# Hopf index of a twisted skyrmion ring, with an untwisted model ring at FeGe spacing

**Claim.** I bend a skyrmion tube of integer charge $Q$ into a planar, unknotted ring and turn its helicity by $2\pi N$ around the ring. With the signs fixed below, its Hopf index is $H=QN$, so $|H|=|QN|$. For every $Q$ and $N$, this is also the linking number of the preimages of any two distinct regular values. The untwisted ring has $H=0$.

## Premises and conventions

The unit vector $\mathbf n(\mathbf r)$ is the magnetization direction. I use cylindrical coordinates $(\rho,\varphi,z)$ about the ring axis. The tube fills the solid torus $T$ of core radius $R_0$ and tube radius $w<R_0$. In its cross-section I set

$$x_1=\rho-R_0,\qquad x_2=-z .$$

The unit vectors then satisfy $\mathbf e_1\times\mathbf e_2=\mathbf e_\varphi$, and $d^3r=\rho\,dx_1dx_2d\varphi$.

The cross-section is a map $\mathbf n_0(x_1,x_2)$ on the disc $D$ of radius $w$. It is smooth up to the edge and equals $\mathbf e_z$ on the edge. Outside $T$, $\mathbf n=\mathbf e_z$; a kink at the surface is allowed. The charge and its density are

$$Q=\int_D q\,d^2x,\qquad q=\frac1{4\pi}\,\mathbf n_0\cdot(\partial_1\mathbf n_0\times\partial_2\mathbf n_0).$$

Turning the helicity means rotating the magnetization about $\mathbf e_z$:

$$\mathbf n(x_1,x_2,\varphi)=\mathcal R_z(N\varphi)\,\mathbf n_0(x_1,x_2).$$

Single-valuedness for a tube with $Q\neq0$ makes $N$ an integer. The azimuth of $\mathbf n$ is measured from the fixed direction $\mathbf e_x$. Measured from the local $\mathbf e_\rho$, it would turn by $2\pi(N-1)$ instead, so this convention matters.

The normalized emergent field and the Hopf index are

$$F_i=\frac1{8\pi}\epsilon_{ijk}\,\mathbf n\cdot(\partial_j\mathbf n\times\partial_k\mathbf n),\qquad H=\int\mathbf A\cdot\mathbf F\,d^3r,\qquad \nabla\times\mathbf A=\mathbf F .$$

Here $\mathbf A$ is defined on all of space.

## Step 1: the field in the tube

The rotation $\mathcal R_z(N\varphi)$ is common to $\mathbf n$, $\partial_1\mathbf n$ and $\partial_2\mathbf n$, so it drops out of their triple product and $F_\varphi=q$.

For the other components I use $\partial_\varphi\mathbf n=N\,\mathbf e_z\times\mathbf n$. Since $\mathbf n\cdot\partial_2\mathbf n=0$,

$$\mathbf n\cdot[\partial_2\mathbf n\times(\mathbf e_z\times\mathbf n)]
=(\mathbf n\cdot\mathbf e_z)(\partial_2\mathbf n\cdot\mathbf n)-(\mathbf n\cdot\mathbf n)(\partial_2\mathbf n\cdot\mathbf e_z)=-\partial_2u,$$

where $u=\mathbf n_0\cdot\mathbf e_z$. The same identity with the factors exchanged gives the second component:

$$F_1=-\frac{N}{4\pi\rho}\,\partial_2u,\qquad F_2=\frac{N}{4\pi\rho}\,\partial_1u .$$

With $\nabla\varphi=\mathbf e_\varphi/\rho$, these combine to

$$\mathbf F=q\,\mathbf e_\varphi+\frac N{4\pi}\,\nabla(1-u)\times\nabla\varphi .$$

## Step 2: a potential inside the tube

I take the in-plane field $\mathbf a=a_2\mathbf e_2$ with $a_2(x_1,x_2)=\int_0^{x_1}q(s,x_2)\,ds$. Its curl is $(\partial_1a_2)\,\mathbf e_\varphi=q\,\mathbf e_\varphi$. Therefore

$$\mathbf A'=\mathbf a+\frac N{4\pi}(1-u)\nabla\varphi$$

satisfies $\nabla\times\mathbf A'=\mathbf F$ inside $T$.

I still have to show that $\mathbf A'$ may replace the global $\mathbf A$ in $H$. Their difference is curl-free in $T$. Every closed loop in $T$ can be deformed into a multiple of the longitude $\ell$, given by $\rho=R_0-w$, $z=0$. It is therefore enough to compare the circulations along $\ell$:

- For $\mathbf A$, Stokes' theorem gives the flux of $\mathbf F$ through the flat disc filling the hole. There $\mathbf n$ is constant, so the flux is zero.
- For $\mathbf A'$, the part $\mathbf a$ has no component along $\ell$, and $1-u=0$ on the surface. The circulation is zero again.

Hence $\mathbf A-\mathbf A'=\nabla g$ with single-valued $g$. On $\partial T$ the vector $\mathbf n$ is constant, so its tangential derivatives vanish and so does the normal component of $\mathbf F$. With $\nabla\cdot\mathbf F=0$ in $T$,

$$\int_T\nabla g\cdot\mathbf F\,d^3r=\oint_{\partial T}g\,\mathbf F\cdot d\mathbf S=0 .$$

Since $\mathbf F=0$ outside $T$, $H=\int_T\mathbf A'\cdot\mathbf F\,d^3r$.

## Step 3: the integral

The products of the two in-plane parts and of the two azimuthal parts give

$$\mathbf A'\cdot\mathbf F=\frac N{4\pi\rho}\left[a_2\,\partial_1u+(1-u)\,q\right].$$

The factor $\rho$ in the volume element cancels the denominator, and the $\varphi$ integral gives $2\pi$:

$$H=\frac N2\int_D\left[a_2\,\partial_1u+(1-u)\,q\right]d^2x .$$

I write $\partial_1u=-\partial_1(1-u)$ and integrate by parts. The edge term vanishes because $u=1$ there, and $\partial_1a_2=q$, so the first term equals the second:

$$H=N\int_D(1-u)\,q\,d^2x .$$

Because the edge of $D$ maps to one point, $\mathbf n_0$ acts as a map from a closed sphere to the sphere of directions. Its degree is $Q$: each regular value is covered $Q$ times, counted with sign. Since $4\pi q\,d^2x$ is the signed area covered,

$$\int_D(1-u)\,q\,d^2x=Q\int_{S^2}(1-n_z)\frac{d\Omega}{4\pi}=Q,$$

as $n_z$ averages to zero over the sphere. This gives

$$\boxed{H=QN}$$

The cross-section need not be round.

## Step 4: linking of preimages

For smooth maps that are constant at infinity, the Hopf–Whitehead theorem equates $H$ with the linking number of the preimages of two distinct regular values, oriented along $\mathbf F$. If there is a kink at $\partial T$, I round it in a shell thin enough to leave the two chosen preimages and $Q$ unchanged.

A round tube shows the count directly. Let $(r,\chi)$ be polar coordinates in $D$, with $x_1=r\cos\chi$ and $x_2=r\sin\chi$. Let $\mathbf n$ have polar angle $\Theta(r)$, falling strictly from $\pi$ at $r=0$ to $0$ at $r=w$, and azimuth

$$\Phi=m\chi+\gamma_0+N\varphi ,$$

with integer $m\neq0$. Then

$$Q=\frac{1}{4\pi}\int_0^{2\pi}d\chi\int_0^w m\sin\Theta\,\Theta'\,dr=\frac m2\left[-\cos\Theta\right]_0^w=-m .$$

A preimage with $0<\Theta<\pi$ lies at fixed $r$ and obeys $m\,d\chi+N\,d\varphi=0$, or $d\chi/d\varphi=N/Q$. Each cross-section contains $|Q|$ of its points, and $F_\varphi$ has the sign of $Q$. Summed over its components, the preimage therefore advances by $2\pi Q$ in $\varphi$ and by $2\pi N$ in $\chi$.

For two different polar angles, I shrink the inner preimage onto the core without crossing the outer one. It covers the core $Q$ times, while the outer preimage winds around the core $N$ times. The linking number is $QN$.

Step 4 counts the turns of the outer preimage around the core, and the plot follows its height $z/r$ once around the ring for a round tube with $m=1$, at fixed $r$ and starting from $\chi=-\pi/2$ at $\varphi=0$. For $N=0$ the preimage stays above the core. For $N=1$ and $N=2$ its height completes one and two oscillations about that of the core, one for each turn around it.

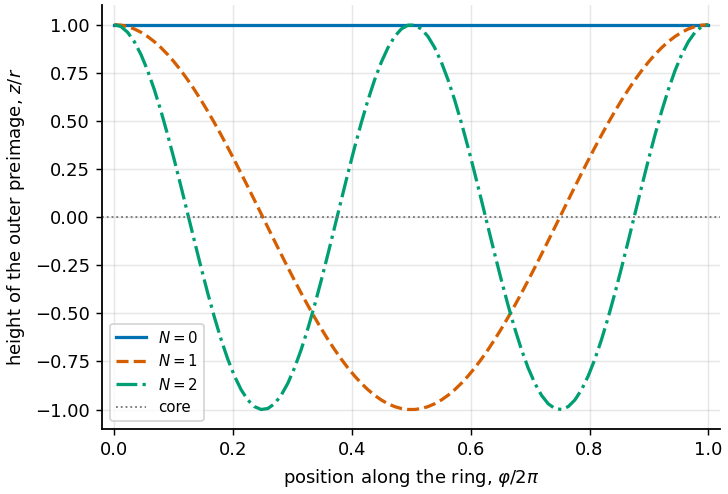

## Numerical illustration: untwisted ring with FeGe spacing

I prescribe a round model ring with $m=1$, $\gamma_0=\pi/2$, $N=0$ and $\Theta=\pi(1-r/w)$. The assumed sizes are $R_0=$ 80 nm and $w=$ 60 nm. The lattice constant of FeGe is 4.6995 Å at 295 K (compiled value, Wilhelm 2007). Helimagnetic order sets in at 278.2 K (compiled value, Wilhelm 2011), which is lower, so I assume the same spacing $a$ in the ordered phase.

Here $Q=-1$ and $N=0$, so

$$H=(-1)\cdot0=0 .$$

Two preimages confirm it:

- $\mathbf n=-\mathbf e_z$ occurs at $r=0$: the circle $\rho=R_0$, $z=0$.
- $\mathbf n=\mathbf e_x$ needs $\Theta=\pi/2$ and $\Phi=0$, so $r=w/2$ and $\chi=-\pi/2$: the circle $\rho=R_0$, $z=w/2$.

Each circle bounds a flat disc in its own plane. The planes are 30 nm apart, or 63.8 lattice constants, so neither circle crosses the other's disc and the linking number is zero.

The lattice constant and $w$ also bound the rotation between points one lattice constant apart. For this texture

$$|d\mathbf n|^2=\frac{\pi^2}{w^2}dr^2+\sin^2\!\left(\frac{\pi r}{w}\right)d\chi^2\le\frac{\pi^2}{w^2}\left(dr^2+r^2d\chi^2\right),$$

because $|\sin x|\le|x|$. Outside the tube $d\mathbf n=0$. Two points one lattice constant apart therefore differ in direction by at most $\pi a/w$, which is 1.41°. The model ring has skyrmion charge $-1$ in its cross-section and Hopf index $0$.